# Reading an energy spread from a clock

Three $J=3/2$ levels arise from bismuth's 6p³ shell. Without spin-orbit coupling they are pure terms, $^4S$, $^2D$ and $^2P$, with $^2P$ lying 1.8 eV above $^4S$. Spin-orbit coupling mixes them. To see how far apart the mixed levels lie, imagine the atom placed in pure $^4S_{3/2}$ at $t=0$. This is a thought experiment, since the real ground state is already a mixture. The curves follow from a three-state model with rounded, bismuth-like parameters.

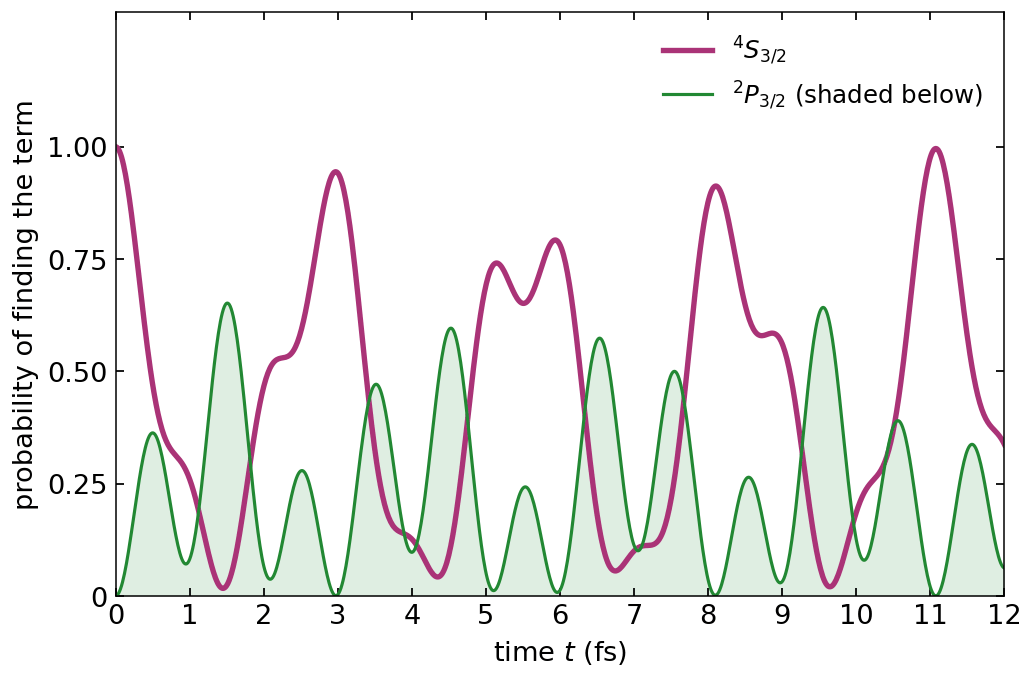

## From crests to electronvolts

Two levels separated by $\Delta E$ beat with period $T=h/\Delta E$, so the fastest beat belongs to the outermost pair. It sets the rhythm of the green crests: their heights vary as the slower beats come and go, but their spacing hardly changes.

Measure the time from the first green crest to the last and divide by the number of intervals between them. With $h=4.14$ eV fs, your period gives

$$\Delta E=\frac{h}{T}\approx 4.1\ \text{eV}.$$

The outermost levels are thus more than twice as far apart as the outermost terms were. Over half of the spread comes from spin-orbit coupling.